Dear colleague,

For the ridges of an alumina scale on a metal coating you need the stress in the outer surface at the crest of a straight blister. The formula for it is
\begin{equation}
\sigma_{\rm top}=\sigma_c\left[2\sqrt{3\left(\frac{\sigma}{\sigma_c}-1\right)}-1\right],
\qquad
\sigma_c=\frac{\pi^2}{12}\,\bar E\,\frac{h^2}{b^2}.
\label{eq:clamped}
\end{equation}
Here $\sigma>\sigma_c$ is the magnitude of the residual compression in the flat scale, $h$ is the thickness, $2b$ is the width of the detached strip, and $\bar E=E/(1-\nu^2)$ is the plane-strain modulus formed from Young's modulus and Poisson's ratio. The stress $\sigma_{\rm top}$ acts across the ridge and is positive in tension. It changes sign at $\sigma=13\sigma_c/12$. I call the residual stress at this change of sign the threshold for ridge cracking, $\sigma_t$: above it there is tension to open a shallow crack running along the crest.

Equation~\eqref{eq:clamped} assumes that the edges of the blister are clamped, so that the coating lets them neither slide nor turn. I shall show where this enters, derive the correction of first order in $h/b$ for edges that yield elastically, and evaluate it for a model scale and coating.

\paragraph{Where the clamp enters.}
I take the scale to be an isotropic, linear elastic plate with small strains and moderate slopes (a von K\'arm\'an plate), with a residual stress that is uniform through its thickness. The blister is long, so that it deforms in plane strain, and it is symmetric about its crest. The faces of the detached strip carry no load. Let $x$ run across the ridge from the crest and $z$ outward from the mid-plane, and let $u$ and $w$ be the displacements of the mid-plane along $x$ and $z$, measured from the flat, compressed state. The stretching and bending stiffnesses are $S=\bar Eh$ and $D=\bar Eh^3/12$. With primes for derivatives in $x$, the stress is
\begin{equation}
\sigma_{xx}=-\sigma+\bar E\left(u'+\tfrac12w'^2-zw''\right).
\label{eq:stress}
\end{equation}
Horizontal equilibrium makes its average over the thickness a constant, which I write as $-p$. Vertical equilibrium reads $Dw''''+phw''=0$, and the even solutions are
\begin{equation}
w=A\cos kx+\mbox{const},\qquad p=\frac{\bar Eh^2k^2}{12}.
\label{eq:shape}
\end{equation}
For these the vertical force, proportional to $Dw'''+phw'$, vanishes across the whole strip. I take $A>0$ and introduce
\begin{equation}
a=\frac Ah,\qquad \theta=kb,\qquad t=\frac{\sigma}{p}-1,
\end{equation}
so that $p=\sigma_c\theta^2/\pi^2$. At $x=0$ and $z=h/2$ the bending term of Eq.~\eqref{eq:stress} is $\bar EhAk^2/2=6pa$, and therefore
\begin{equation}
\sigma_{\rm top}=p\,(6a-1).
\label{eq:crest}
\end{equation}
No edge condition has been used so far. However the edges are held, the crest is in tension when $a>1/6$. The edges decide which residual stress produces that amplitude.

Per unit length of ridge, the strip loads the bonded scale at $x=b$ with a change of membrane force $\Delta N$ and a bending moment $M$:
\begin{equation}
\Delta N=(\sigma-p)h=tph,\qquad M=Dw''(b)=-ph^2a\cos\theta .
\label{eq:loads}
\end{equation}
The displacements on which these loads do work are the inward slide $U=-u(b)$ and the rotation $\Phi=-w'(b)$. The rotation follows from Eq.~\eqref{eq:shape}. The slide follows on averaging Eq.~\eqref{eq:stress} over the thickness and integrating from $0$ to $b$ with $u(0)=0$:
\begin{equation}
\Phi=Ak\sin\theta,\qquad
U=\frac{A^2k^2b}{4}\left(1-\frac{\sin2\theta}{2\theta}\right)-\frac{b\,\Delta N}{S}.
\label{eq:motions}
\end{equation}
The clamp enters here, and it does so twice. The condition $\Phi=0$ gives $\theta=\pi$ for the lowest mode, which pins $p$ at $\sigma_c$. The condition $U=0$ then gives $t=3a^2$, so that the amplitude is
\begin{equation}
a_0=\sqrt{\frac13\left(\frac{\sigma}{\sigma_c}-1\right)}.
\end{equation}
Putting $p=\sigma_c$ and $a=a_0$ into Eq.~\eqref{eq:crest} returns Eq.~\eqref{eq:clamped}.

\paragraph{Releasing the edges.}
Now let the bonded scale and the coating respond linearly and elastically to the two loads, with the width of the detached strip held fixed. By Betti's reciprocal theorem the compliance matrix is symmetric, so it contains three constants. I write them as lengths $\ell$, $\lambda$ and $m$:
\begin{equation}
U=\frac{\ell\,\Delta N}{S}+\frac{mM}{Sh},\qquad
\Phi=\frac{m\,\Delta N}{Sh}+\frac{\lambda M}{D}.
\label{eq:compliance}
\end{equation}
Thus $\ell$ measures sliding, $\lambda$ turning, and $m$ their coupling. Equating these expressions to Eq.~\eqref{eq:motions}, with the loads of Eq.~\eqref{eq:loads}, gives the two conditions that replace the clamp:
\begin{equation}
\sin\theta+\frac{\lambda}{b}\,\theta\cos\theta=\frac mb\,\frac{\theta t}{12a},
\label{eq:turn}
\end{equation}
\begin{equation}
\left(1+\frac{\ell}{b}\right)t-\frac mb\,a\cos\theta=3a^2\left(1-\frac{\sin2\theta}{2\theta}\right).
\label{eq:slide}
\end{equation}
I expand them at fixed $a$ for $\ell$, $\lambda$ and $|m|$ small compared with $b$. Set $\theta=\pi(1-\eta)$. To first order $\sin\theta=\pi\eta$, $\cos\theta=-1$ and $-\sin2\theta/(2\theta)=\eta$, and in terms that are already small we may put $t=3a^2$. The two conditions become
\begin{equation}
\eta=\frac1b\left(\lambda+\frac{ma}{4}\right),\qquad
t=3a^2\left(1+\eta-\frac{\ell}{b}\right)-\frac{ma}{b}.
\label{eq:first}
\end{equation}
Since $p=\sigma_c(1-2\eta)$ to this order and $\sigma=p(1+t)$, the residual stress that produces the amplitude $a$ is
\begin{equation}
\frac{\sigma}{\sigma_c}=1+3a^2-\frac1b\left[(2+3a^2)\lambda+3a^2\ell+\left(\frac{3a}{2}+\frac{3a^3}{4}\right)m\right].
\label{eq:path}
\end{equation}
Setting $a=1/6$ gives the corrected threshold:
\begin{equation}
\frac{\sigma_t}{\sigma_c}=\frac{13}{12}-\frac1b\left(\frac{25}{12}\,\lambda+\frac{1}{12}\,\ell+\frac{73}{288}\,m\right).
\label{eq:threshold}
\end{equation}
A turning length thus weighs 25 times as much as an equal sliding length. The reason lies in Eq.~\eqref{eq:first}: turning lowers $p$ itself, whereas sliding acts on the excess $t$, which is $1/12$ at the clamped threshold.

The limit $a\to0$ of Eq.~\eqref{eq:path} is the buckling stress of the released strip, $\sigma_b=\sigma_c(1-2\lambda/b)$. Measured against that stress, the threshold is, to first order,
\begin{equation}
\frac{\sigma_t}{\sigma_b}=\frac{13}{12}+\frac1b\left(\frac{\lambda-\ell}{12}-\frac{73}{288}\,m\right).
\label{eq:ratio}
\end{equation}

For the crest stress at a given $\sigma$, put $a=a_0+a_1$ in Eq.~\eqref{eq:path}. Then $6a_0a_1$ equals the square bracket, evaluated at $a_0$ and divided by $b$. Inserting this amplitude and $p=\sigma_c(1-2\eta)$ into Eq.~\eqref{eq:crest} gives
\begin{equation}
\frac{\sigma_{\rm top}}{\sigma_c}=6a_0-1+\frac1b\left[\left(\frac{2}{a_0}+2-9a_0\right)\lambda+3a_0\ell+\left(\frac32+\frac{a_0}{2}-\frac{9a_0^2}{4}\right)m\right].
\label{eq:top}
\end{equation}
This last step has the further premise $|a_1|\ll a_0$. Because $a_1$ contains the term $\lambda/(3a_0b)$, for $\sigma$ close to $\sigma_c$ you should keep $a$ as the parameter and use Eqs.~\eqref{eq:crest}, \eqref{eq:first} and \eqref{eq:path}.

\paragraph{The three lengths.}
I model the coating as a bed of independent linear springs attached to the underside of the scale for $x>b$ and unloaded in the flat state. Their stiffnesses per unit area are $K_n$ in the normal and $K_t$ in the tangential direction. The underside moves along $x$ by $g=u+hw'/2$, and the energy of the bonded part per unit length of ridge is
\begin{equation}
W=\frac12\int_b^\infty\left(Su'^2+Dw''^2+K_nw^2+K_tg^2\right)dx .
\label{eq:energy}
\end{equation}
Two von K\'arm\'an terms are left out of it. One is the work of the residual compression, $-\sigma hw'^2/2$. For a disturbance that decays over a fixed multiple of $h$, its ratio to the bending energy is of order $\sigma h^3/D=\pi^2(\sigma/\sigma_c)(h/b)^2$. The other is the stretching $w'^2/2$, which is of order $\Phi^2$ here and hence of order $\eta^2$ relative to $\Delta N/S$. As $b$ grows with the scale, the springs and $a$ fixed, both change the edge response by relative amounts of order $(h/b)^2$, so neither enters the first correction.

In terms of the force $N=Su'$ and the moment about the underside, $B=Dw''-hN/2$, the Euler equations of $W$ are
\begin{equation}
N'=K_tg,\qquad B''=-K_nw .
\end{equation}
At $x=b$ we have $N=\Delta N$ and $Dw''=M$, and also $B'=0$, because the strip transmits no vertical force. Define
\begin{equation}
\kappa_n=\frac{12K_nh}{\bar E},\qquad \kappa_t=\frac{K_th}{\bar E},
\end{equation}
and use for the moment units with $h=D=1$, in which $S=12$. A mode $w=\exp[-\rho(x-b)]$ has $B=-\kappa_nw/\rho^2$, $N=2(\rho^2+\kappa_n/\rho^2)w$ and $u=-N/(12\rho)$. The remaining equation, $N'=12\kappa_tg$, requires
\begin{equation}
\rho^6-4\kappa_t\rho^4+\kappa_n\rho^2-\kappa_n\kappa_t=0 .
\label{eq:modes}
\end{equation}
The left side is negative for imaginary or zero $\rho$, and the roots come in pairs $\pm\rho$. Hence three roots $\rho_1,\rho_2,\rho_3$, which I take to be distinct, have positive real parts and describe decaying modes. Let $e_1$ be their sum, $e_2$ the sum of their products in pairs, and $e_3$ their product. Comparison with the coefficients of Eq.~\eqref{eq:modes} shows that these three positive numbers satisfy
\begin{equation}
e_1^2-2e_2=4\kappa_t,\qquad e_2^2-2e_1e_3=\kappa_n,\qquad e_3^2=\kappa_n\kappa_t .
\label{eq:symmetric}
\end{equation}

Superpose the three modes with coefficients $C_j$ and write $s_n=\sum_jC_j\rho_j^n$. The edge conditions are $s_2=M$, $s_{-1}=0$ and $\kappa_ns_{-2}=\Delta N/2-M$. The edge displacements are $w(b)=s_0$, $\Phi=s_1$ and $U=(s_1+\kappa_ns_{-3})/6$. Each $\rho_j$ obeys $\rho^3=e_1\rho^2-e_2\rho+e_3$, and so
\begin{equation}
s_2=e_1s_1-e_2s_0,\qquad s_1=e_1s_0+e_3s_{-2},\qquad s_0=-e_2s_{-2}+e_3s_{-3}.
\end{equation}
I solve these for $s_1$, $s_0$ and $s_{-3}$, compare $U$ and $\Phi$ with Eq.~\eqref{eq:compliance}, and restore the units:
\begin{equation}
\frac{\lambda}{h}=\frac{\kappa_ne_1+e_2e_3}{\kappa_n(e_1^2-e_2)},\qquad
\frac mh=-\frac{6e_2e_3}{\kappa_n(e_1^2-e_2)},\qquad
\frac{\ell}{h}=\frac{e_2}{e_3}-\frac{\lambda}{h}.
\label{eq:lengths}
\end{equation}
None of the three depends on $b$, so the correction in Eq.~\eqref{eq:threshold} is of first order in $h/b$. Since $e_1^2-e_2=e_2+4\kappa_t$ is positive, $\lambda$ is positive and $m$ is negative: the pull $\Delta N$, acting above the plane of the springs, turns the edge in the sense opposite to $M$. With $m<0$ and $\lambda+\ell<b$, the right side of Eq.~\eqref{eq:path} rises with $a$ for all $a>0$, so the crest is compressed below $\sigma_t$ and in tension above it.

\paragraph{The size of the correction.}
Take a scale of thickness $h=2\,\mu$m with a blister of half-width $b=40\,\mu$m. I assume $\bar E=400$~GPa and a residual compression $\sigma=3$~GPa for the scale, and $K_n=40$~GPa/$\mu$m and $K_t=10$~GPa/$\mu$m for the coating. These are round model parameters, and the numbers that follow belong to the model.

They give $\sigma_c=0.822$~GPa, $\kappa_n=2.40$ and $\kappa_t=0.0500$. Equations~\eqref{eq:symmetric} and \eqref{eq:lengths} then yield $\lambda=2.15\,\mu$m, $\ell=9.11\,\mu$m and $m=-1.57\,\mu$m. With the turning, sliding and coupling terms in that order, Eq.~\eqref{eq:threshold} reads
\begin{equation}
\frac{\sigma_t}{\sigma_c}=\frac{13}{12}-0.112-0.019+0.010=0.963.
\end{equation}
The threshold falls by $11.1$\%, and turning makes the largest contribution. The fall exceeds the whole margin of $1/12$ by which the clamped threshold lies above $\sigma_c$. The model blister therefore has a tensile crest at residual stresses for which a clamped strip would still be flat.

To measure the error of the expansion, I have also solved Eqs.~\eqref{eq:turn} and \eqref{eq:slide} numerically with the same three lengths. For $a\to0$ they reduce to $\tan\theta=-(\theta/b)[\lambda-m^2/(12(b+\ell))]$, whose root fixes the unexpanded $\sigma_b=\sigma_c\theta^2/\pi^2$. The results are these:
\begin{center}
\begin{tabular}{lccc}
\hline
 & clamped & first order & unexpanded\\
\hline
$\sigma_b$ (GPa) & 0.822 & 0.734 & 0.742\\
$\sigma_t$ (GPa) & 0.891 & 0.792 & 0.801\\
$\sigma_t/\sigma_b$ & 1.083 & 1.079 & 1.079\\
$\sigma_{\rm top}$ at $\sigma=3$~GPa (GPa) & 3.81 & 4.15 & 4.11\\
\hline
\end{tabular}
\end{center}
The unexpanded threshold lies $10.2$\% below the clamped one and is again less than $\sigma_c$. The ratio $\sigma_t/\sigma_b$ stays within one per cent of $13/12$, so most of the correction is a shift of the buckling stress. At $\sigma=13\sigma_c/12$, where Eq.~\eqref{eq:clamped} gives zero, the unexpanded equations give a crest tension of $0.46$~GPa. At that stress, at $\sigma_t$ and at the assumed $\sigma$, the solutions have $\theta<\pi$ and $w(b)>0$, so the strip clears the coating, as the premise of unloaded faces requires.

How does the correction depend on the width of the blister? The figure shows $\sigma_t$ and $\sigma_b$ against $b$, each divided by the $\sigma_c$ of that width, for $h=2\,\mu$m and the same modulus and springs. The two fall together below their clamped values as the blister narrows, with the first-order formulas increasingly overstating the fall, and to first order the threshold is less than $\sigma_c$ for $b$ below 58~$\mu$m.

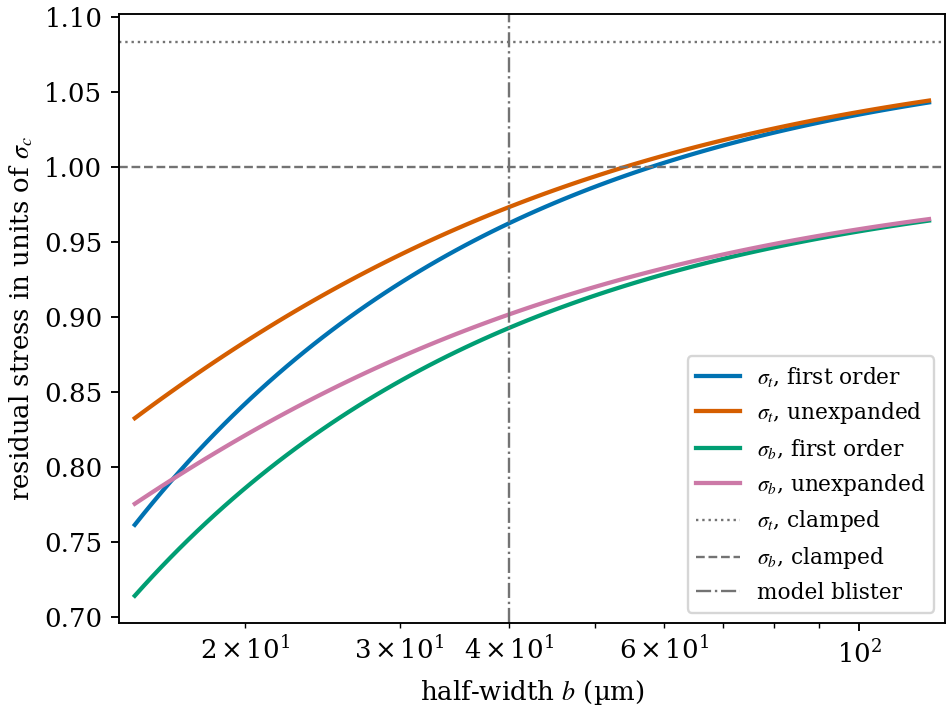

At the assumed $\sigma$ the clamped amplitude is $a_0=0.939$, and turning and sliding compete in Eq.~\eqref{eq:top}. Turning lowers the crest stress by $0.19$~GPa, sliding raises it by $0.53$~GPa, and the coupling term is smaller than either. The net first-order rise is $8.9$\%. These sizes depend on the assumed springs: with both stiffnesses multiplied by four, the first-order fall of the threshold is $7.0$\%.

\paragraph{What to measure.}
Equation~\eqref{eq:crest} lets you bypass the springs if you record the profile of the ridge. For $\theta>\pi/2$ the shape in Eq.~\eqref{eq:shape} has inflection points within the strip, at $x=\pm x_i$ with $x_i=\pi/(2k)$, and $A$ is the height of the crest above them. Hence
\begin{equation}
\sigma_{\rm top}=\frac{\pi^2\bar Eh^2}{48\,x_i^2}\left(\frac{6A}{h}-1\right),
\end{equation}
which contains neither the residual stress nor any compliance of the edges. Under the premises stated for the detached strip, the crest is in tension when it stands more than one sixth of the scale's thickness above the inflection points.

With best wishes